Gap field between two floating absorber strips

THE LINE ANNOTATED. Two long, thin, neutral conducting strips lie in one plane at a < |x| < b. A uniform field E0 > 0 is applied along x. The field at the centre of the gap is

E_gap = E0 (b/a) E(k)/K(k), k² = 1 − a²/b²,

and for a/b → 0 its ratio to E0 b/[a ln(4b/a)] tends to 1.

Conventions. K(k) = ∫₀^{π/2} dθ/√(1 − k² sin²θ) and E(k) = ∫₀^{π/2} √(1 − k² sin²θ) dθ are complete elliptic integrals with the modulus k as argument. The complementary modulus is k′ = a/b. The letter E with argument k or k′ is an elliptic integral; E0, E_x, E_y and E_gap are fields.

1. At "long, thin, neutral conducting": the premises

Long means that nothing depends on the coordinate along the strips, so the problem is two-dimensional in x and y. Thin means that the strips have zero thickness and lie on y = 0. Conducting means that each strip is an equipotential, hence E_x = 0 on both of its faces. Neutral means that the net free charge per unit length is zero on each strip separately. The field is static, and there is no free charge off the strips.

Two further premises select the physical solution. Near an edge the field grows no faster than ρ^(−1/2), where ρ is the distance from that edge; away from the edges it is continuous up to the strip faces. Far away, at distance r, the disturbance of the applied potential stays bounded and the disturbance of the field falls at least as 1/r².

The medium is first taken as homogeneous. Comment 13 places the strips on a dielectric.

2. At "the field": why there is one solution

The strip potentials are not prescribed, so uniqueness needs a proof. Let w be the difference between the potentials of two solutions with the same E0. Let ε be the permittivity, which may differ between y > 0 and y < 0. Take the region inside a large circle, outside the strips and outside small circles around the four edges. Since div(ε grad w) = 0 there, the divergence theorem turns ∫ ε |grad w|² dA into boundary integrals of w ε ∂w/∂n.

On the large circle w is bounded, its gradient is of order 1/r² and the length is 2πr, so the contribution vanishes as 1/r. On a small circle the gradient is at most of order ρ^(−1/2) and the length is of order ρ, so the contribution vanishes as ρ^(1/2). On a strip w is constant. It can be taken out of the integral, and what remains is the difference of two net charges, which is zero. On a dielectric interface w and ε ∂w/∂y are continuous, so the contributions from its two sides cancel.

Hence grad w = 0 everywhere, and the two solutions have the same field.

3. At "in one plane": what the mirror symmetry gives

In a homogeneous medium, reflection y → −y leaves the strips, the applied field and all premises unchanged. The reflected solution is therefore a solution, and by comment 2 it has the same field. So E_x is even in y and E_y is odd in y. On the plane y = 0 outside the strips, where the field is continuous, E_y = 0. On the strips E_y has opposite values on the two faces.

4. The complex field

Put z = x + iy and F(z) = E_x − iE_y. In a charge-free homogeneous region div E = 0 and curl E = 0. These are the Cauchy–Riemann equations for F, so F is analytic off the strips.

The premises translate as follows. On each strip face F is purely imaginary, because E_x = 0. Far away F = E0 + O(1/z²). At an edge F grows at most as ρ^(−1/2).

5. The branch of the square root

Define R(z) = √((z² − a²)(z² − b²)), with cuts along the two strips and with R ≈ z² far away. The signs of R decide the sign of the result, so they are worked out here. Write S(x) = √(|x² − a²| |x² − b²|), which is non-negative.

For x > b, R = +S. Pass above the edge x = b to reach the upper face of the right strip. The factor z − b acquires the phase π, its square root acquires the factor i, and R = +iS for a < x < b, y = 0+. Pass above the edge x = a in the same way. A second factor i appears, and R = −S in the gap. In particular R(0) = −ab.

An independent check runs along the imaginary axis. With z = iy the product under the root is (y² + a²)(y² + b²), which is positive and has no zero. R is therefore real and keeps its sign there. Far away that sign is the sign of z² = −y², which is negative. So R(0) = −ab again.

On the lower face of the right strip the passage runs below the edge, and R = −iS. On the left strip R follows from R(−z) = R(z).

6. Why the numerator is a polynomial

Consider G = F R. On the upper face of the right strip F = −iE_y(x,0+) and R = iS, so G = S E_y(x,0+). On the lower face F = −iE_y(x,0−) = +iE_y(x,0+) by comment 3, and R = −iS, so again G = S E_y(x,0+). The two values agree. The same holds on the left strip, where both signs of R are reversed.

G is thus continuous across the open strips and analytic on both sides of them. By Morera's theorem it is analytic across them. At each edge R vanishes as ρ^(1/2) while F grows at most as ρ^(−1/2), so G is bounded there and the isolated singularity is removable. G is therefore analytic in the whole plane.

Far away R = z² − (a² + b²)/2 + O(1/z²), and F = E0 + O(1/z²). Hence G − E0 z² is bounded, and by Liouville's theorem it is a constant. The constant is real because G is real on the strips. Call it −E0 c², where c² is so far just a real number. Then

F(z) = E0 (z² − c²)/√((z² − a²)(z² − b²)).

One number is left to find, and one condition has not yet been used: the neutrality of each strip.

7. At "neutral": the condition that fixes c²

On the upper face of the right strip F = E0 (x² − c²)/(iS) = −iE0 (x² − c²)/S. Comparison with F = −iE_y gives

E_y(x,0+) = E0 (x² − c²)/S(x), a < x < b.

By Gauss's law the free charge per unit area, both faces together, is σ = 2ε E_y(x,0+). Zero net charge on the right strip requires

∫_a^b (x² − c²)/S dx = 0, hence c² = ∫_a^b x² dx/S ÷ ∫_a^b dx/S.

So c² is the average of x² over the strip with the positive weight 1/S. It follows that a < c < b: the charge density changes sign at x = c, inside the strip. It is negative between a and c, and positive between c and b.

The left strip needs no second constant. Since F(−z) = F(z), the point −x on an upper face corresponds to the point x on a lower face. Hence σ(−x) = −σ(x), and the left strip is neutral as well.

8. The two integrals, with the substitution written out

Set x = b√(1 − k² sin²θ). Then x = b at θ = 0. At θ = π/2, x = b√(1 − k²) = a. The factors become

b² − x² = b²k² sin²θ,
x² − a² = b²(1 − k² sin²θ) − b²(1 − k²) = b²k² cos²θ,
S = b²k² sinθ cosθ,
dx = −b k² sinθ cosθ dθ/√(1 − k² sin²θ).

Therefore dx/S = −dθ/[b√(1 − k² sin²θ)]. Reversing the limits removes the minus sign, and

∫_a^b dx/S = K(k)/b, ∫_a^b x² dx/S = b E(k).

The quotient is c² = b² E(k)/K(k).

The solution can now be checked against the premises. F is imaginary on the strip faces. The circulation of the field around a strip vanishes, because E_x = 0 on the faces and the edge singularity is integrable; the potential is therefore single-valued. Far away F − E0 = E0[(a² + b²)/2 − c²]/z² plus smaller terms, which meets the fall-off premise. Both strips are neutral. By comment 2 this is the field.

9. At "the field at the centre of the gap": sign and value

In the gap R = −S, so

E_x(x,0) = E0 (c² − x²)/√((a² − x²)(b² − x²)), |x| < a.

At x = 0 this is E_gap = E0 c²/(ab) = E0 (b/a) E(k)/K(k). It points along the applied field. The charges agree with this direction: the right strip carries negative charge beside the gap, and the left strip carries positive charge there.

A direct summation of Coulomb fields confirms the value. A line charge λ at x′ produces the field −λ/(2πεx′) at the origin. The charge density is odd in x, so the two strips contribute equally. With σ = 2εE0 (x² − c²)/S,

E_gap = E0 − (2E0/π) ∫_a^b (x² − c²)/(xS) dx.

With s = x² the two parts are elementary: ∫_a^b x dx/S = π/2 and ∫_a^b dx/(xS) = π/(2ab). Therefore E_gap = E0 − E0 + E0 c²/(ab). The charge term proportional to x² cancels the applied field, and the term proportional to c² is the gap field.

10. Why the strips raise the field for every ratio b/a > 1

The formula contains a factor b/a above 1 and a factor E(k)/K(k) below 1, so the claim needs an argument. Substitute x = ab/u. Then

x² − a² = a²(b² − u²)/u², b² − x² = b²(u² − a²)/u², dx = −ab du/u²,

and dx/S(x) = −du/S(u). The limits a and b change places, so the weight 1/S is unchanged by the inversion. The average of x² therefore equals the average of a²b²/x², and

c² = average of ½(x² + a²b²/x²) > ab.

The inequality is that of the arithmetic and geometric means. It is strict because the two terms are equal at one point of the strip alone, x = √(ab). Hence E_gap = E0 c²/(ab) > E0.

The centre is also the place of least field along the gap. With s = x², the derivative of ln E_x with respect to s is

½/(a² − s) + ½/(b² − s) − 1/(c² − s).

The first two terms together are at least 1/√((a² − s)(b² − s)). Next, (ab − s)² − (a² − s)(b² − s) = s(b − a)² ≥ 0, so √((a² − s)(b² − s)) ≤ ab − s < c² − s. The derivative is positive for 0 ≤ s < a², and the field rises from the centre towards both edges.

11. At "for a/b → 0": where the 4 in the logarithm comes from

Setting k = 1 in K(k) gives a divergent integral, so the limit is taken between two bounds.

By the inversion of comment 10, the parts of ∫ dx/S below and above x = √(ab) are equal. Hence

K(k) = 2b ∫_a^{√(ab)} dx/√((x² − a²)(b² − x²)).

On this range b² − x² lies between b²(1 − a/b) and b². Replacing it by these two values leaves the elementary integral ∫_a^{√(ab)} dx/√(x² − a²) = arcosh √(b/a). With L = 2 arcosh √(b/a),

L ≤ K(k) ≤ L/√(1 − a/b).

Since arcosh u = ln(u + √(u² − 1)),

L = 2 ln[√(b/a) + √(b/a − 1)] = ln(4b/a) + 2 ln[(1 + √(1 − a/b))/2].

The last term tends to zero. The 4 is thus the square of the 2 in arcosh u ≈ ln(2u) for large u. It follows that K(k)/ln(4b/a) → 1.

For the numerator write 1 − k² sin²θ = cos²θ + k′² sin²θ. On 0 ≤ θ ≤ π/2 the root of this sum lies between cosθ and cosθ + k′ sinθ. Integration gives 1 ≤ E(k) ≤ 1 + a/b, so E(k) → 1. Together,

E_gap ÷ {E0 b/[a ln(4b/a)]} → 1 as a/b → 0.

At the other end, b → a with a fixed, k → 0 and E(k)/K(k) → 1. Then E_gap → E0, as it must when the strips shrink to lines without net charge.

12. At "floating": the voltage across the gap

The potential of the left strip exceeds that of the right strip by V = ∫_{−a}^{a} E_x dx. With x = a sinθ,

∫₀^a dx/S = K(k′)/b, ∫₀^a x² dx/S = b[K(k′) − E(k′)].

Inserting c² = b² E(k)/K(k) gives

V = 2E0 b [E(k)K(k′) + E(k′)K(k) − K(k)K(k′)]/K(k).

Legendre's relation states that the bracket equals π/2. Therefore

V = π E0 b/K(k).

The mean gap field is V/(2a), and division gives E_gap/(V/2a) = 2E(k)/π. For a/b → 0 this ratio tends to 2/π. Dividing the voltage by the gap width thus does not give the centre field.

Floating strips must be distinguished from strips joined by a wire. Joined strips share one potential, and the pair is neutral as a whole. The form of F in comment 6 still holds, but the condition on the constant becomes V = 0, which gives c² = b²[1 − E(k′)/K(k′)]. This is an average of x² over the gap, so c < a, and the centre field E0 c²/(ab) is less than E0 a/b. The wire turns the enhancement into a reduction. Separate neutrality is therefore a premise of the result.

The centre field divided by E0 is plotted against b/a for floating strips, with the small-gap formula b/[a ln(4b/a)] for comparison, and for strips joined by a wire. The floating curve rises above 1 while the joined curve falls towards zero. The small-gap formula lies below 1 when b/a is close to 1, and approaches the floating curve from below as b/a grows.

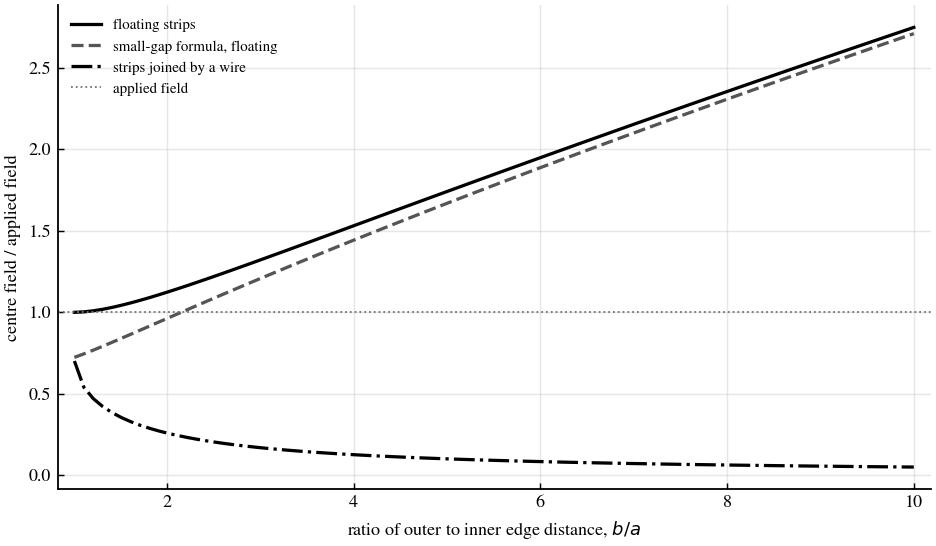

13. The substrate

Let the strips lie on a flat dielectric that fills y < 0 with uniform permittivity ε₂, with permittivity ε₁ in y > 0. The applied field is E0 along x in both half-spaces.

The field found above still satisfies every condition. Outside the strips E_y = 0 on the interface, so the normal displacement is zero on both sides and continuous. E_x is continuous because it is even in y. The charge density on a strip becomes (ε₁ + ε₂)E_y(x,0+), and its integral over each strip is still zero. The uniqueness proof of comment 2 admits this piecewise uniform permittivity. So the field has no dependence on ε₁ or ε₂, although the charge density is proportional to their sum.

14. Numerical illustration: chromium strips on a mask

Two chromium strips, each 10 mm wide, are separated by a gap of 2 µm in an applied in-plane field of 5 kV/m. The strips are treated as ideal conductors of zero thickness, long and separately neutral, on a dielectric half-space. No bulk property of chromium enters.

The half-gap is a = 1 µm. The outer edge is at b = a plus one strip width, so b = 10.001 mm and b/a = 10001. The elliptic integrals are K(k) = 10.597 and E(k) = 1.0000. Then

E_gap = E0 (b/a) E(k)/K(k) = 4718.9 kV/m.

The applied field is multiplied by 944 at the gap centre. The small-gap formula gives 4718.9 kV/m, and its relative difference from the full formula is smaller than a/b.

The voltage between the strips is V = πE0 b/K(k) = 14.8 V. The mean gap field V/(2a) is 7410 kV/m, above the centre value as comment 10 requires. The charge density changes sign at c = 3.07 mm from the gap centre.